# Prediction: halve the splitting, and the slow and fast hoppers part company

Follow one electron spin on a defect that hops between two equivalent orientations. In one, the spin precesses slightly faster than the mean frequency $\nu_0$; in the other, slower by the same amount. Seen from a frame turning at $\nu_0$, its phase runs forward, then backward, reversing at each hop.

The figure adds up many such spins, using Bloch equations with instantaneous hops, equal populations and no other relaxation. The splitting between the two frequencies is $\delta\nu=6.93$ MHz, a model value loosely inspired by off-centre nitrogen in silicon. The one-way hopping rate $k$ is 1.54 µs⁻¹ for purple Y, 15.4 µs⁻¹ for green X and 154 µs⁻¹ for red Z.

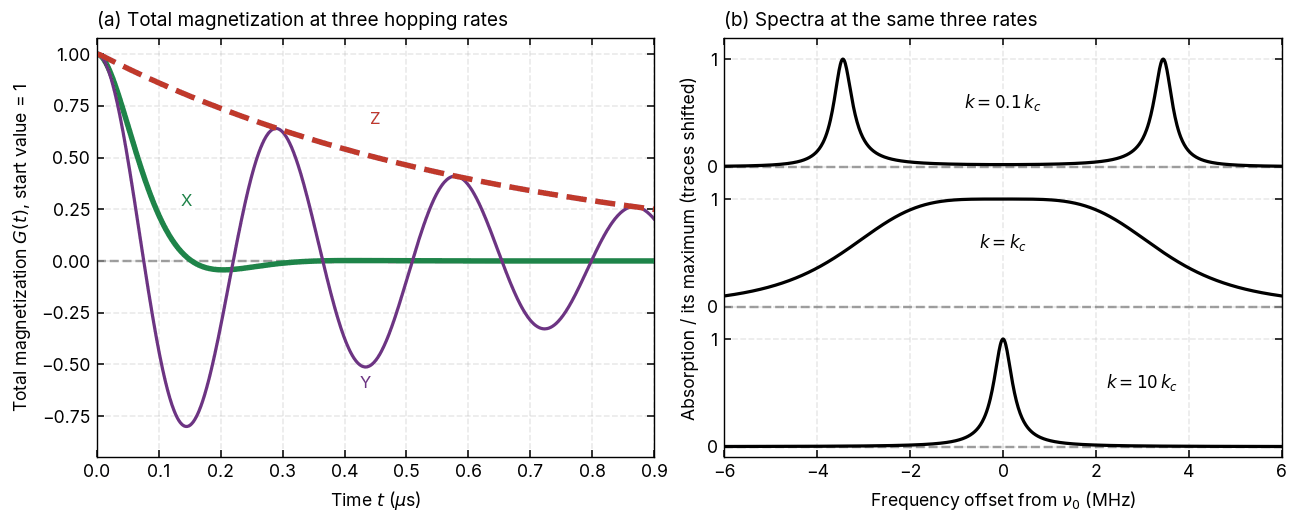

In panel (a), follow the purple crests: each one touches the dashed red curve. Spins that hop a hundred times more often lose their common phase no sooner. In panel (b), the top and bottom traces show the same match as equal linewidths.

**The change:** keep all three hopping rates, but halve $\delta\nu$, as a weaker orientation dependence of the coupling to the nucleus could do. I predict that this match will break.

## Two ways to lose step

A purple spin usually completes a good part of a turn, or several turns, before it hops. The hop comes at a random moment and reverses its drift, so the spin drops out of step with those that stayed. The crests therefore follow the chance of not having hopped, $e^{-kt}$, which doesn't contain the splitting. Halving $\delta\nu$ should stretch the purple oscillation to twice its period under the same envelope. Its first crest after the start should land almost exactly where the second one stands now.

A red spin hops long before it has turned far. During an average stay, $1/k$, its phase moves by only

$$\frac{\pi\,\delta\nu}{k}=\frac{21.8}{154}\approx0.14\ \text{rad}.$$

Its phase makes a random walk of small steps, and the decay rate grows as the square of the step. Half the splitting means half the step and a quarter of the decay rate. To draw the new red curve, take the fourth root of the present one at each time. Do this at the right-hand edge of panel (a), and the new curve should end near 0.7.

## The predicted figure

The green spins lie between these limits, and their curve should change character. Their total magnetization behaves as a damped oscillator, which swings through zero only if $k<\pi\,\delta\nu$. At present that limit is 21.8 µs⁻¹, and the green curve does dip below the zero line. With half the splitting the limit falls to 10.9 µs⁻¹, below the green rate. The dip should vanish: where the curve now has its minimum, it should still stand near 0.5 and then sink towards zero without crossing it.

In panel (b), with the same hopping rates from top to bottom:

- **Top:** two lines as wide as now, moved in to about ±1.7 MHz.
- **Middle:** the broad plateau becomes a single rounded peak, about 1.4 MHz wide at half height.
- **Bottom:** one central line, a quarter of its present width.

The last width assumes that hopping is the only source of broadening. In a real sample, intrinsic relaxation could hide much of the narrowing.

A comparison in time is sturdier. At the new first purple crest, near 0.58 µs, red should stand at about 0.8, twice as high as purple. Intrinsic relaxation that is equally fast in both cases would lower both curves by the same factor and leave that ratio of two intact.